Dear colleague,

The rate coefficient with which an attractive tail −Cₙ/rⁿ delivers two colliding particles to short range has a finite limit at zero energy, and that limit is fixed by Cₙ and the reduced mass. I derive it below in a chain of problems, the last of which turns it into a loss rate for your mixture of Rb atoms and RbCs molecules.

These are my premises. The two partners are distinguishable, have reduced mass μ and move nonrelativistically in a single channel. Outside a small radius r₀ their potential energy at separation r is isotropic:

V(r) = −Cₙ/rⁿ, with Cₙ > 0 and n > 3.

A pair that reaches r₀ is removed from the channel and does not return. I call this capture, and I relax this premise in Problem 8. The collision energy is E = ħ²k²/(2μ), the relative speed is v = ħk/μ, and the time factor of a stationary state is exp(−iEt/ħ). The rate coefficient K is defined so that the number of captures per unit volume and time is K times the product of the two number densities. A prime means d/dr, and a star means complex conjugation.

Problem 1. The classical reference

Find the classical capture cross section and rate coefficient at energy E, and write them out for n = 4 and n = 6.

Solution. A trajectory with impact parameter b moves radially in the effective potential

U(r) = E b²/r² − Cₙ/rⁿ.

Since n > 2, U has a single maximum, and the pair is captured if E exceeds it. I take the top of this barrier to lie outside r₀. At the critical impact parameter the top, at r = r_b, satisfies U′ = 0 and U = E. The first condition gives E b²/r_b² = (n/2) Cₙ/r_bⁿ. Inserted in the second, it gives Cₙ/r_bⁿ = 2E/(n−2), and hence b² = n r_b²/(n−2). The cross section πb² is therefore

σ_cl = π [n/(n−2)] [(n−2)Cₙ/(2E)]^(2/n).   (1)

The rate coefficient K_cl = vσ_cl, with v = √(2E/μ), varies as E^(1/2 − 2/n). For n = 4 the energy drops out and leaves the Langevin rate coefficient

K_L = 2π √(2C₄/μ).   (2)

For n = 6 the cross section is σ_cl = (3π/2)(2C₆/E)^(1/3), and K_cl falls to zero as E^(1/6).

Problem 2. Capture as a boundary condition

Find the quantum length scale of the tail, and express capture as a condition on the wave function at small r.

Solution. Write a partial wave of angular momentum ℓ as ψ = u(r) P_ℓ(cos θ)/r, where P_ℓ is a Legendre polynomial and θ is measured from the incident direction. The Schrödinger equation becomes

u″ + [k² + q² − ℓ(ℓ+1)/r²] u = 0,   (3)

with q² = 2μCₙ/(ħ²rⁿ) = Rₙ^(n−2)/rⁿ and

Rₙ = (2μCₙ/ħ²)^(1/(n−2)).   (4)

Here q > 0 is the local wave number at zero energy, and Rₙ is the radius at which qr = 1.

The probability current density is (ħ/μ) Im(ψ*∇ψ), and the integral of P_ℓ² over all directions is 4π/(2ℓ+1). The inward flux through a sphere is thus

F = −[4πħ/((2ℓ+1)μ)] Im(u*u′).   (5)

The bracket in (3) is real, so the derivative of Im(u*u′), which is Im(u*u″), vanishes. You may therefore evaluate F at any radius. The fluxes of different partial waves add, because the Legendre polynomials are orthogonal.

Now define ν = 1/(n−2), which lies between 0 and 1, and the phase

x(r) = ∫ q dr (from r to ∞) = 2ν (Rₙ/r)^(1/(2ν)).   (6)

It obeys x′ = −q and x = 2νqr, so it is large at small r and tends to zero at large r. The two WKB waves at zero energy are

w⁺ = q^(−1/2) exp(ix),   w⁻ = q^(−1/2) exp(−ix).

For u = w⁺ one finds Im(u*u′) = x′/q = −1, and for u = w⁻ one finds +1. By (5), w⁺ travels inward and w⁻ travels outward.

To see where these waves solve (3), differentiate them twice, using q^(−1/2) ∝ r^(n/4). Both satisfy

w″ + q²(1 − ε) w = 0,   ε = [n(n−4)/16] (r/Rₙ)^(n−2).   (7)

The two terms of (3) that (7) lacks, divided by q², are (kRₙ)²(r/Rₙ)ⁿ and ℓ(ℓ+1)(r/Rₙ)^(n−2) in magnitude. Like ε, they vanish as r/Rₙ → 0. At small r the solution therefore separates into an incoming and an outgoing wave, and capture means that the outgoing one is absent. I assume r₀ ≪ Rₙ and take the limit r₀/Rₙ → 0, so that the boundary condition reads

u ∝ w⁺ as r → 0.   (8)

This condition contains neither r₀ nor the energy.

Problem 3. The solution at zero energy

Solve (3) at k = 0 with the condition (8), for any ℓ, and find the flux that the solution carries.

Solution. Put u = √r f(x) and let D stand for r d/dr. Then

r²u″ = D(D − 1)u = √r (D² − 1/4) f.

By (6), D = −(x/(2ν)) d/dx and r²q² = x²/(4ν²). Multiply (3) by 4ν²r^(3/2) and use ℓ(ℓ+1) + 1/4 = (ℓ + 1/2)². The result is Bessel's equation,

x² d²f/dx² + x df/dx + (x² − λ²) f = 0,   λ = (2ℓ+1)ν.

As its two solutions take the Hankel functions H⁺_λ = J_λ + iY_λ and H⁻_λ = J_λ − iY_λ. At large x they behave as

H^±_λ(x) → √(2/(πx)) exp[±i(x − λπ/2 − π/4)].

Since r/x = 1/(2νq), the function √r H⁺_λ tends at small r to (πν)^(−1/2) w⁺ times a constant phase factor, and √r H⁻_λ tends in the same way to (πν)^(−1/2) w⁻. The condition (8) selects

u = √r H⁺_λ(x),   (9)

up to a constant factor. Evaluating its flux at small r, where it is a multiple of w⁺, gives

Im(u*u′) = −1/(πν),   (10)

and by Problem 2 this value holds at every radius.

Problem 4. The complex scattering length

Define the scattering length a = α − iβ, with α and β real, by the large-r behaviour u ∝ r − a of the zero-energy s wave (ℓ = 0). Find α and β.

Solution. For ℓ = 0 the order is λ = ν. As ν is not an integer,

H^±_ν = ±[J_(−ν) − exp(∓iπν) J_ν]/(i sin πν).   (11)

Large r means small x, where

J_(±ν)(x) = [(x/2)^(±ν)/Γ(1 ± ν)] [1 + O(x²)].

Equation (6) gives (x/2)^ν = ν^ν (Rₙ/r)^(1/2). The leading terms are thus

√r J_(−ν) → r ν^(−ν) Rₙ^(−1/2)/Γ(1 − ν),

√r J_ν → ν^ν Rₙ^(1/2)/Γ(1 + ν).

The first grows as r and the second is constant. The first correction to the growing term is of order r x², that is, of order r^(3−n). It vanishes at large r because n > 3, and this is where that premise is needed for a to exist.

Insert the two terms in (11) and divide by the coefficient of r. You obtain u ∝ r − a with

a = L exp(−iπν),   L = Rₙ ν^(2ν) Γ(1 − ν)/Γ(1 + ν).   (12)

Hence α = L cos πν and β = L sin πν. Written out in terms of n, the second of these is

β = Rₙ sin(π/(n−2)) (n−2)^(−2/(n−2)) Γ((n−3)/(n−2))/Γ((n−1)/(n−2)).   (13)

Every factor is positive for n > 3, so β > 0.

Problem 5. From β to the rate coefficient

Find the capture rate coefficient of each partial wave to leading order in k, and show that the s wave alone survives as k → 0.

Solution. For an incident plane wave of unit density, the captured flux is the rate coefficient. That wave has the expansion

exp(ikr cos θ) = Σ i^ℓ (2ℓ+1) j_ℓ(kr) P_ℓ(cos θ),

where the spherical Bessel function j_ℓ(kr) tends to (kr)^ℓ/(2ℓ+1)!! for small kr.

Let kRₙ ≪ 1 and consider the interval Rₙ ≪ r ≪ 1/k. There, and at all smaller r, the energy term of (3) drops out to leading order, so u is a multiple of (9). There, and at all larger r, the tail is a perturbation of relative size q²r² = (Rₙ/r)^(n−2). To leading order the growing part of u therefore has the amplitude that it has in the plane wave:

u → i^ℓ (2ℓ+1) k^ℓ r^(ℓ+1)/(2ℓ+1)!!.   (14)

For the s wave this fixes the normalisation as u = r − a. Then u′ = 1 and Im(u*u′) = Im(r − α − iβ) = −β, and (5) gives

K₀ = 4πħβ/μ.   (15)

For general ℓ use the small-x form H⁺_λ → −(i/π) Γ(λ) (2/x)^λ, valid for λ > 0. The modulus of (9) at large r is then

|u| → (Γ(λ)/π) ν^(−λ) r^(ℓ+1)/Rₙ^(ℓ+1/2).

Rescale (9) so that it agrees with (14). The value (10) is multiplied by the squared modulus of the scale factor, and (5) becomes

K_ℓ = (4πħRₙ/μ) (kRₙ)^(2ℓ) π(2ℓ+1) ν^(2λ−1)/[(2ℓ+1)!! Γ(λ)]².   (16)

For ℓ = 0 this says β = πRₙ ν^(2ν−1)/Γ(ν)². The identities Γ(ν)Γ(1 − ν) = π/sin πν and Γ(1 + ν) = νΓ(ν) turn it into (13), so the flux counted at small r agrees with the flux counted at large r.

For ℓ ≥ 1, K_ℓ vanishes as k^(2ℓ). Equations (13) and (15) together thus give the whole capture rate coefficient at zero energy.

The cross section K₀/v = 4πβ/k diverges as k → 0. An s wave captured with probability P has the cross section πP/k², so

P → 4kβ.   (17)

Although the s wave meets no barrier, its capture probability tends to zero: the tail itself reflects the wave.

Problem 6. The Vogt-Wannier factor and the case n = 6

Evaluate K₀ for n = 4 and compare it with the Langevin value. Then find β, K₀ and the p-wave contribution for n = 6.

Solution. For n = 4, ν = 1/2. With Γ(1/2)/Γ(3/2) = 2, equation (12) gives L = R₄, so that α = 0 and β = R₄.

You can confirm this without Bessel functions. For n = 4 the quantity ε in (7) vanishes, so w⁺ ∝ r exp(iR₄/r) solves the zero-energy s-wave equation at every r. At large r it tends to r + iR₄, which means a = −iR₄.

With R₄ = √(2μC₄)/ħ, equations (15) and (2) give

K₀ = 4π √(2C₄/μ) = 2K_L.   (18)

This is the Vogt-Wannier result: the quantum capture rate at zero energy is twice the classical one. By (4) and (15), K₀ is proportional to ħ^((n−4)/(n−2)), so n = 4 is the one power for which Planck's constant cancels.

For n = 6, ν = 1/4 and cos πν = sin πν = 1/√2, so α = β. Use Γ(5/4) = Γ(1/4)/4 and Γ(1/4)Γ(3/4) = π√2 in (12). Then

α = β = 2πR₆/Γ(1/4)² = 0.478 R₆,   (19)

K₀ = 8π²ħR₆/[μ Γ(1/4)²] = 6.01 ħR₆/μ.   (20)

The zero-energy rate coefficient therefore scales as C₆^(1/4) μ^(−3/4).

For the p wave, ℓ = 1 and λ = 3/4. Equation (16) gives K₁ = (4πħR₆/μ)(kR₆)² π/[6Γ(3/4)²], and division by (20) leaves

K₁/K₀ = [Γ(1/4)²/(12 Γ(3/4)²)] (kR₆)² = 0.729 (kR₆)².   (21)

Problem 7. The first correction in temperature

For n = 6, find the thermal rate coefficient through first order in k. Find also the classical thermal rate coefficient for comparison. Both gases have Maxwell distributions at the same temperature T.

Solution. At large r write the s wave as u ∝ exp(−ikr) − S exp(ikr), with S = exp(2iδ) and a complex phase shift δ. The capture probability is P = 1 − |S|². For a tail that falls faster than 1/r⁵ and an inner boundary condition independent of energy, the effective-range expansion holds: k cot δ = −1/a + O(k²). Its leading term gives

S = (1 − ika)/(1 + ika),

and with a = α − iβ,

P = 4kβ/[(1 + kβ)² + k²α²],

up to relative corrections of order (kR₆)². The limit k → 0 reproduces (17). The s-wave rate coefficient is vπP/k², which expands to

K = K₀ [1 − 2kβ + O(k²R₆²)].   (22)

By (21) and (16), the higher partial waves belong to the remainder, so (22) holds for the total rate coefficient too.

The relative wave number is distributed with the weight k² exp(−ħ²k²/(2μk_BT)), where k_B is Boltzmann's constant. Define the energy scale of the tail as E₆ = ħ²/(2μR₆²). The Gaussian integrals give

⟨k⟩R₆ = (2/√π) √(k_BT/E₆),   ⟨k²⟩R₆² = (3/2) k_BT/E₆.

For k_BT ≪ E₆ the thermal rate coefficient is therefore

⟨K⟩ = K₀ [1 − 2β⟨k⟩ + O(k_BT/E₆)].   (23)

It approaches K₀ from below, with a deficit proportional to √T. To extrapolate your data to zero temperature, you should thus plot them against √T.

For the classical average put y = E/(k_BT). The thermal mean of vσ_cl is the mean speed √(8k_BT/(πμ)) times the integral of σ_cl y exp(−y) over y from 0 to ∞. By Problem 1, σ_cl is proportional to y^(−1/3), so the integral produces Γ(5/3):

⟨K_cl⟩ = √(8k_BT/(πμ)) (3π/2) Γ(5/3) (2C₆/(k_BT))^(1/3).   (24)

This varies as T^(1/6). For n = 6 the ratio of the quantum to the classical rate consequently grows without bound as T → 0, whereas for n = 4 it tends to 2.

Problem 8. Incomplete absorption

Suppose that the short-range region sends part of the incoming wave back. Find the zero-energy rate coefficient, and determine what a measured value says about the absorbed fraction.

Solution. Replace the s-wave solution (9) by

u = √r [H⁺_ν(x) − η H⁻_ν(x)],

with a complex constant η = |η| exp(iφ) and |η| < 1. By Problem 3 the two terms become an incoming and an outgoing WKB wave at small r, with fluxes in the ratio 1 to |η|². The fraction absorbed on one arrival at short range is thus A = 1 − |η|².

Equation (11) gives

u ∝ √r {(1 + η) J_(−ν) − [exp(−iπν) + η exp(iπν)] J_ν}.

The steps of Problem 4 now yield the scattering length

a = L [cos πν − i sin πν (1 − η)/(1 + η)].

The flux argument that led to (15) used nothing but u = r − a at large r, so the rate coefficient is −(4πħ/μ) Im a. The real part of (1 − η)/(1 + η) is (1 − |η|²)/|1 + η|². With K₀ still denoting the value for complete absorption, the ratio g = K/K₀ at zero energy is

g = (1 − |η|²)/(1 + 2|η| cos φ + |η|²).   (25)

As φ varies, g runs from (1 − |η|)/(1 + |η|) at φ = 0 to (1 + |η|)/(1 − |η|) at φ = π. So K₀ is not an upper bound: a partly reflecting core can give a faster loss than a fully absorbing one. Moreover, g = 1 whenever cos φ = −|η|, so agreement of a measured rate with K₀ does not prove complete absorption.

A disagreement does set a limit. Solving the two bounds on g for |η| gives |η| ≥ |1 − g|/(1 + g), and therefore

A ≤ 4g/(1 + g)².   (26)

Problem 9. Rb + RbCs

Model the atom and the molecule as structureless partners with an isotropic −C₆/r⁶ attraction. The masses are 86.909 amu for Rb and 132.905 amu for Cs. As assumed parameters of the model take C₆ = 9000 E_h a₀⁶ and r₀ = 20 a₀, where E_h is the hartree and a₀ the Bohr radius. The temperature is 10⁻⁷ K. The Rb atoms are in excess, with a uniform and constant density ρ = 10¹² cm⁻³.

(a) Find β and K₀ for complete absorption.
(b) Check the premises on r₀ and T, and find the thermal rate coefficient.
(c) Find the lifetime of the molecules if capture by atoms is their sole loss.
(d) Interpret a made-up reading of 2 × 10⁻¹¹ cm³/s for the rate coefficient extrapolated to zero temperature.

Solution. (a) The molecular mass is the sum of the two atomic masses, so the reduced mass of the colliding pair is

μ = m_Rb (m_Rb + m_Cs)/(2m_Rb + m_Cs) = 62.3 amu.

Equations (4), (19) and (20) give in turn

R₆ = 213 a₀ = 11.3 nm,

β = 102 a₀ = 5.38 nm,

K₀ = 6.89 × 10⁻¹¹ cm³/s.

These numbers and those below are the model's, since they rest on the assumed C₆ and on the premise that pairs are removed at short range. The dependence on C₆ is that of a fourth root: doubling it multiplies K₀ by 1.19.

(b) The absorbing radius is r₀/R₆ = 0.0941 of the length scale of the tail. There the WKB error term of (7) is ε = 5.9 × 10⁻⁵, which is small compared with 1, as the boundary condition (8) requires.

The energy scale is E₆/k_B = 3.08 × 10⁻⁵ K, so k_BT/E₆ = 0.00325, and the premise of (23) is met as well. The first-order correction is 2β⟨k⟩ = 0.0615. To this order,

⟨K⟩ = 6.5 × 10⁻¹¹ cm³/s.

Among the terms of order k_BT/E₆ that (23) leaves out is the p wave. Averaging (21) shows that it contributes a fraction 0.0036 of K₀.

The classical formula (24) gives 2.7 × 10⁻¹¹ cm³/s at the same temperature. The quantum rate coefficient is larger by a factor of 2.4, and by Problem 7 this factor increases on further cooling.

The temperature is varied in the figure, which shows the quantum rate coefficient (23) and the classical one (24) for complete absorption, with μ = 62.3 amu and the assumed C₆ = 9000 E_h a₀⁶ held fixed. On cooling, the quantum curve rises towards K₀ = 6.89 × 10⁻¹¹ cm³/s, with a deficit proportional to √T, while the classical curve falls as T^(1/6). The terms of order k_BT/E₆ that (23) leaves out matter most at the warm end.

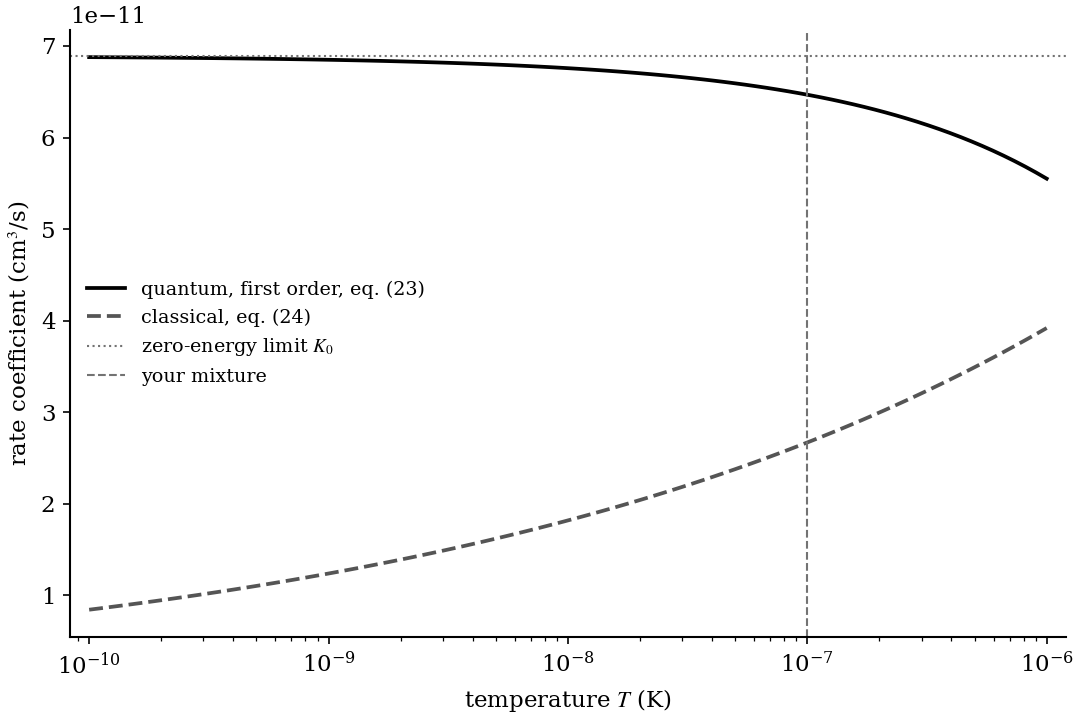

(c) Each capture removes one molecule, so the number N of molecules obeys dN/dt = −⟨K⟩ρN. The decay is exponential, with the lifetime

τ = 1/(⟨K⟩ρ) = 0.015 s.

The decay rate 1/τ is linear in the Rb density, and its slope is the rate coefficient to compare with (23).

(d) The reading corresponds to g = 0.29. Since g differs from 1, it is incompatible with complete absorption for the assumed C₆. To explain it by the tail instead, you would need to multiply C₆ by g⁴ = 0.0071. If you keep the assumed C₆, equation (26) gives A ≤ 0.70: at least a fraction 0.30 of the flux that reaches short range comes back out in the entrance channel.

Yours,
your colleague in theory